\textbf{Question.} I am treating stretched H$_2$ and H$_3$ with one orbital per atom and an on-site repulsion $U$. Why does generalised Hartree--Fock (GHF), in which each orbital may mix spin up and spin down, gain nothing over unrestricted Hartree--Fock (UHF) for the dimer, yet give spins at $120^\circ$ on the equilateral triangle? Can this be derived without guessing the form of the solution? How does the energy compare with the lowest eigenvalue of the Hamiltonian, and at what shape of an isosceles triangle do the spins start to cant?

\bigskip

\textbf{Answer.} At large $U$, minimising over determinants reduces to minimising a classical Heisenberg energy over one unit vector per atom. The reduction follows from the idempotency of the density matrix, with no ansatz for the orbitals.

\subsection*{Premises}

Take $N$ sites, each with one orthonormal spatial orbital, and $N$ electrons (half filling), with the Hubbard Hamiltonian
\begin{equation}
H=-\sum_{i\ne j}\sum_{s=\uparrow,\downarrow}t_{ij}\,c^\dagger_{is}c_{js}+U\sum_i n_{i\uparrow}n_{i\downarrow}.
\label{eq:H}
\end{equation}
The hoppings $t_{ij}=t_{ji}$ are real, $t_{ii}=0$ and $U>0$. Uncoupled, singly occupied sites have energy zero. GHF minimises $E=\langle H\rangle$ over all Slater determinants. UHF minimises it over determinants whose orbitals each have spin up or down along $z$. ``Large $U$'' means $\epsilon=\max|t_{ij}|/U\to0$ at fixed $N$ and fixed ratios of the hoppings.

\subsection*{1. The energy of a determinant as a sum of squares}

A determinant is specified by its density matrix $P_{is,js'}=\langle c^\dagger_{js'}c_{is}\rangle$, a Hermitian projector of rank $N$. Split it into $2\times2$ spin blocks $P_{ij}=P_{ji}^\dagger$, and let $n_i=\operatorname{tr}P_{ii}$ be the charge on site $i$. Wick's theorem gives
$\langle n_{i\uparrow}n_{i\downarrow}\rangle=P_{i\uparrow,i\uparrow}P_{i\downarrow,i\downarrow}-|P_{i\uparrow,i\downarrow}|^2=\det P_{ii}$, so
\begin{equation}
E=-2\sum_{i<j}t_{ij}\operatorname{Re}\operatorname{tr}P_{ij}+U\sum_i\det P_{ii}.
\label{eq:E}
\end{equation}
The diagonal and off-diagonal blocks of $P^2=P$ read
\begin{equation}
P_{ii}-P_{ii}^2=\sum_{k\ne i}P_{ik}P_{ik}^\dagger ,
\label{eq:diag}
\end{equation}
\begin{equation}
P_{ij}=P_{ii}P_{ij}+P_{ij}P_{jj}+\sum_{k\ne i,j}P_{ik}P_{kj}\qquad(i\ne j).
\label{eq:off}
\end{equation}
Write $\|A\|^2=\operatorname{tr}A^\dagger A$. A $2\times2$ matrix obeys $2\det A=(\operatorname{tr}A)^2-\operatorname{tr}A^2$, so the trace of \eqref{eq:diag} gives
$2\det P_{ii}=n_i^2-n_i+\sum_{k\ne i}\|P_{ik}\|^2$. At half filling $\sum_i(n_i-1)=0$, and hence $\sum_i(n_i^2-n_i)=\sum_i(n_i-1)^2$. Each bond occurs twice in the sum over $i$ and $k$, so \eqref{eq:E} becomes
\begin{equation}
E=\sum_{i<j}\Big[U\|P_{ij}\|^2-2t_{ij}\operatorname{Re}\operatorname{tr}P_{ij}\Big]+\frac U2\sum_i(n_i-1)^2 .
\label{eq:bonds}
\end{equation}
Completing the square, with $\|\mathbf 1\|^2=2$ for the unit spin matrix,
\begin{equation}
E=-\frac2U\sum_{i<j}t_{ij}^2+U\sum_{i<j}\Big\|P_{ij}-\frac{t_{ij}}U\mathbf 1\Big\|^2+\frac U2\sum_i(n_i-1)^2 .
\label{eq:squares}
\end{equation}
No expansion has been made, so the first term is a lower bound on the GHF energy at any $U>0$.

\subsection*{2. The dimer}

For two sites with hopping $t$ and $U\ge2|t|$, let $\tau_x,\tau_z$ be Pauli matrices acting on the site index and $\boldsymbol\sigma$ those acting on spin. Consider
\begin{equation}
P=\frac12\Big(1+\frac{2t}{U}\,\tau_x+\sqrt{1-\frac{4t^2}{U^2}}\;\tau_z\sigma_z\Big).
\end{equation}
The matrices $\tau_x$ and $\tau_z\sigma_z$ anticommute and square to one, so $P^2=P$, and the trace is 2. Since $P$ commutes with $\sigma_z$, it describes a UHF determinant. It has $P_{12}=(t/U)\mathbf 1$ and $n_1=n_2=1$, so both sums of squares in \eqref{eq:squares} vanish. This collinear state reaches the lower bound:
\begin{equation}
E_{\rm GHF}=E_{\rm UHF}=-\frac{2t^2}{U}\qquad(\text{dimer},\ U\ge2|t|).
\end{equation}

\subsection*{3. Large $U$: one unit vector per site}

A determinant with one electron localised on each site has $E=0$ and can be chosen collinear. For both minimisations it therefore suffices to consider $E\le0$. Equation \eqref{eq:squares} then forces $P_{ij}=O(\epsilon)$ for $i\ne j$, and $n_i=1+O(\epsilon)$.

By \eqref{eq:diag}, each eigenvalue $\nu$ of $P_{ii}$ satisfies $\nu(1-\nu)=O(\epsilon^2)$. The two eigenvalues add up to $n_i$, so one lies within $O(\epsilon^2)$ of 1 and the other within $O(\epsilon^2)$ of 0. Thus
\begin{equation}
P_{ii}=p_i+O(\epsilon^2),\qquad p_i=\tfrac12(\mathbf 1+\mathbf e_i\cdot\boldsymbol\sigma),\qquad q_i=\mathbf 1-p_i ,
\end{equation}
where the unit vector $\mathbf e_i$ is the direction of the local spin. It follows that $n_i-1=O(\epsilon^2)$, and the charge term in \eqref{eq:bonds} is $O(U\epsilon^4)$.

Equation \eqref{eq:off} now reads $P_{ij}=p_iP_{ij}+P_{ij}p_j+O(\epsilon^2)$. Multiplying by $p_i$ on the left and $p_j$ on the right shows that $p_iP_{ij}p_j=O(\epsilon^2)$. Doing the same with $q_i$ and $q_j$ shows that $q_iP_{ij}q_j=O(\epsilon^2)$. What remains is
\begin{equation}
P_{ij}=X_{ij}+O(\epsilon^2),\qquad X_{ij}=p_iP_{ij}q_j+q_iP_{ij}p_j .
\end{equation}
Define $M_{ij}=p_iq_j+q_ip_j$. From $p_iq_i=0$ and the cyclic property of the trace, $\operatorname{tr}X_{ij}=\operatorname{tr}(M_{ij}^\dagger X_{ij})$. With $\cos\gamma_{ij}=\mathbf e_i\cdot\mathbf e_j$, the Pauli algebra gives $\operatorname{tr}p_iq_j=\operatorname{tr}q_ip_j=\tfrac12(1-\cos\gamma_{ij})$, so
\begin{equation}
\|M_{ij}\|^2=\operatorname{tr}M_{ij}=1-\cos\gamma_{ij}.
\label{eq:M}
\end{equation}
Replacing $P_{ij}$ by $X_{ij}$ in \eqref{eq:bonds} changes $E$ by $O(U\epsilon^3)$. Completing the square once more,
\begin{equation}
E=E_{\rm cl}+U\sum_{i<j}\Big\|X_{ij}-\frac{t_{ij}}UM_{ij}\Big\|^2+O(U\epsilon^3),
\label{eq:lower}
\end{equation}
where
\begin{equation}
\boxed{E_{\rm cl}=-\sum_{i<j}\frac{t_{ij}^2}{U}(1-\cos\gamma_{ij})=\sum_{i<j}\frac{J_{ij}}4(\mathbf e_i\cdot\mathbf e_j-1),\qquad J_{ij}=\frac{4t_{ij}^2}{U}.}
\label{eq:cl}
\end{equation}
At given spin directions, $E_{\rm cl}$ is therefore a lower bound up to $O(U\epsilon^3)$.

\subsection*{4. The bound is reached}

Choose any directions $\mathbf e_i$, let $P^{(0)}$ be block diagonal with blocks $p_i$, and set
\begin{equation}
P=e^{K}P^{(0)}e^{-K},\qquad K_{ij}=\frac{t_{ij}}U(p_j-p_i).
\label{eq:trial}
\end{equation}
Because $K$ is anti-Hermitian, $P$ is a projector of rank $N$ and defines a determinant. Its first-order part $[K,P^{(0)}]$ has zero diagonal blocks and off-diagonal blocks
\begin{equation}
K_{ij}p_j-p_iK_{ij}=\frac{t_{ij}}U(p_i+p_j-2p_ip_j)=\frac{t_{ij}}UM_{ij}.
\end{equation}
Inserting this in \eqref{eq:bonds} and using \eqref{eq:M} gives $E=E_{\rm cl}+O(U\epsilon^3)$.

Together with \eqref{eq:lower}, this proves that $E_{\rm GHF}$ is the minimum of $E_{\rm cl}$ over all directions, up to $O(U\epsilon^3)$. A UHF determinant has diagonal blocks $P_{ii}$, so its directions are $\mathbf e_i=\pm\hat{\mathbf z}$. Conversely, for such directions \eqref{eq:trial} commutes with $\sigma_z$ and is a UHF determinant. Hence $E_{\rm UHF}$ is the minimum of $E_{\rm cl}$ over collinear arrangements, with the same remainder. The formulas below hold to order $t^2/U$.

\subsection*{5. The isosceles triangle}

Let site 1 be the apex, with $t_{12}=t_{13}=t$ and $t_{23}=t'$, both nonzero. Put $J=4t^2/U$ and $J'=4t'^2/U$. The vector $\mathbf w=\mathbf e_2+\mathbf e_3$ ranges over the ball $|\mathbf w|\le2$, and $\mathbf e_2\cdot\mathbf e_3=|\mathbf w|^2/2-1$. Equation \eqref{eq:cl} becomes
\begin{equation}
E_{\rm cl}=\frac J4\,\mathbf e_1\cdot\mathbf w+\frac{J'}8|\mathbf w|^2-\frac{J+J'}2
=\frac{J'}8\Big|\mathbf w+\frac J{J'}\mathbf e_1\Big|^2-\frac{(J+2J')^2}{8J'} .
\end{equation}
The global minimum is at the point of the ball nearest to $-(J/J')\mathbf e_1$.

For $J'\le J/2$ that point is $\mathbf w=-2\mathbf e_1$: both base spins are antiparallel to the apex spin, and $E_{\rm cl}=-J$.

For $J'>J/2$ the point $-(J/J')\mathbf e_1$ lies inside the ball, and the square vanishes there. Two unit vectors with this sum are
\begin{equation}
\mathbf e_{2,3}=-\mathbf e_1\cos\delta\pm\mathbf u\sin\delta,\qquad \cos\delta=\frac{J}{2J'},
\label{eq:cant}
\end{equation}
with $\mathbf u$ any unit vector perpendicular to $\mathbf e_1$. The spins are coplanar but not collinear. The canting angle $\delta$ rises continuously from zero at
\begin{equation}
\boxed{J'=J/2,\qquad\text{that is,}\qquad |t'|=|t|/\sqrt2 .}
\label{eq:onset}
\end{equation}
The GHF energy is
\begin{equation}
E_{\rm GHF}=\begin{cases}-J, & J'\le J/2,\\[2pt] -\dfrac{(J+2J')^2}{8J'}, & J'\ge J/2.\end{cases}
\label{eq:ghf}
\end{equation}
The collinear arrangements have energy $0$ (all spins parallel), $-J$ (apex spin reversed) or $-(J+J')/2$ (one base spin reversed). None makes all three bonds antiparallel, which is the frustration of the triangle. Thus
\begin{equation}
E_{\rm UHF}=-\max\Big(J,\ \frac{J+J'}2\Big).
\label{eq:uhf}
\end{equation}
The gain $E_{\rm UHF}-E_{\rm GHF}$ is $(2J'-J)^2/(8J')$ for $J/2\le J'\le J$ and $J^2/(8J')$ for $J'\ge J$. It is positive for every $J'>J/2$.

\subsection*{6. The lowest eigenvalue of $H$}

Apply second-order degenerate perturbation theory to the states with one electron per site. One hop leaves an empty site and a doubly occupied site, at energy $U$, so the second hop must go back along the same bond. The hopping on a bond annihilates the triplet and takes the singlet to a vector of norm $2|t_{ij}|$. It thus lowers the singlet by $4t_{ij}^2/U=J_{ij}$. With spin operators in units of $\hbar$, the singlet projector is $\tfrac14-\mathbf S_i\cdot\mathbf S_j$, and
\begin{equation}
H_{\rm eff}=\sum_{i<j}J_{ij}\Big(\mathbf S_i\cdot\mathbf S_j-\frac14\Big).
\end{equation}
Replacing $\mathbf S_i$ by $\mathbf e_i/2$ returns \eqref{eq:cl}, so $E_{\rm cl}$ is the expectation value of $H_{\rm eff}$ in a product of single-site spin states.

For the triangle, let $S_{23}$ be the spin of the base pair and $S$ the total spin. The eigenvalues of $H_{\rm eff}$ are
\begin{equation}
\frac J2\Big[S(S+1)-S_{23}(S_{23}+1)-\frac74\Big]+\frac{J'}2\big[S_{23}(S_{23}+1)-2\big].
\end{equation}
For $(S_{23},S)=(0,\tfrac12)$, $(1,\tfrac12)$ and $(1,\tfrac32)$ these are $-J/2-J'$, $-3J/2$ and $0$. The lowest is
\begin{equation}
E_0=-\max\Big(\frac{3J}2,\ \frac J2+J'\Big).
\label{eq:e0}
\end{equation}
On the equilateral triangle $J'=J$, so \eqref{eq:cant} gives $\cos\delta=\tfrac12$ and all three angles $\gamma_{ij}$ equal $120^\circ$. The three energies are
\begin{equation}
\boxed{E_{\rm UHF}=-4\,\frac{t^2}U,\qquad E_{\rm GHF}=-\frac92\,\frac{t^2}U,\qquad E_0=-6\,\frac{t^2}U .}
\end{equation}
Canting recovers one quarter of the difference between $E_{\rm UHF}$ and $E_0$.

\subsection*{7. Numerical illustration: isosceles H$_3$}

Model H$_3$ by \eqref{eq:H}, with legs of length $R=2.5$~\AA{} and a base of length $R'$. Assume $U=12$~eV and a hopping $t\,e^{-(r-R)/\lambda}$ at distance $r$, with assumed values $t=0.5$~eV and $\lambda=0.6$~\AA. The numbers that follow belong to this model. It has $t/U=0.0417$, $J=83.3$~meV and $J'/J=e^{-2(R'-R)/\lambda}$.

By \eqref{eq:onset}, the spins cant when the base is shorter than
\begin{equation}
R'_c=R+\frac\lambda2\ln2=2.71\ \text{\AA},
\end{equation}
which corresponds to an apex angle $2\arcsin(R'_c/2R)=65.6^\circ$. Equations \eqref{eq:cant}, \eqref{eq:ghf}, \eqref{eq:uhf} and \eqref{eq:e0} give the following values, with energies in meV.

\begin{center}
\begin{tabular}{cccccc}
\hline
$R'$ (\AA) & $J'/J$ & $\delta$ (degrees) & $E_{\rm UHF}$ & $E_{\rm GHF}$ & $E_0$\\
\hline
2.8 & 0.368 & 0 & $-83.3$ & $-83.3$ & $-125.0$\\
2.6 & 0.717 & 45.7 & $-83.3$ & $-86.1$ & $-125.0$\\
2.5 & 1.000 & 60.0 & $-83.3$ & $-93.8$ & $-125.0$\\
2.4 & 1.396 & 69.0 & $-99.8$ & $-107.3$ & $-158.0$\\
\hline
\end{tabular}
\end{center}

In the first row $R'>R'_c$, and the minimum is collinear. In the second row the base is shorter than $R'_c$, and canting lowers the energy by 2.7~meV. For that geometry, evaluating \eqref{eq:E} without expansion for the canted determinant \eqref{eq:trial} gives $-86.0$~meV, against $-86.1$~meV from \eqref{eq:ghf}. Diagonalising \eqref{eq:H} gives $-124.3$~meV, against $-125.0$~meV from \eqref{eq:e0}.

Compared with the lowest eigenvalue of $H$, which $E_0$ follows closely, both $E_{\rm UHF}$ and $E_{\rm GHF}$ lie well too high at every base length $R'$ in the plot, drawn for fixed $R=2.5$~\AA, $U=12$~eV, $t=0.5$~eV and $\lambda=0.6$~\AA. The two Hartree--Fock energies, taken to order $t^2/U$, coincide for $R'\ge R'_c=2.71$~\AA{} and separate smoothly at shorter base lengths, where the spins cant. The gain from canting is largest, $J/8=10.4$~meV, on the equilateral triangle, where $E_{\rm UHF}$ and $E_0$ each have a kink.

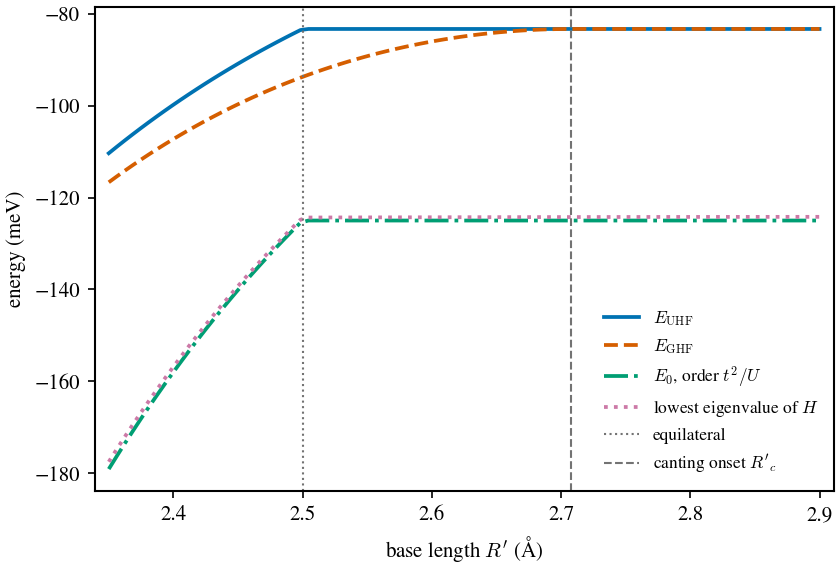

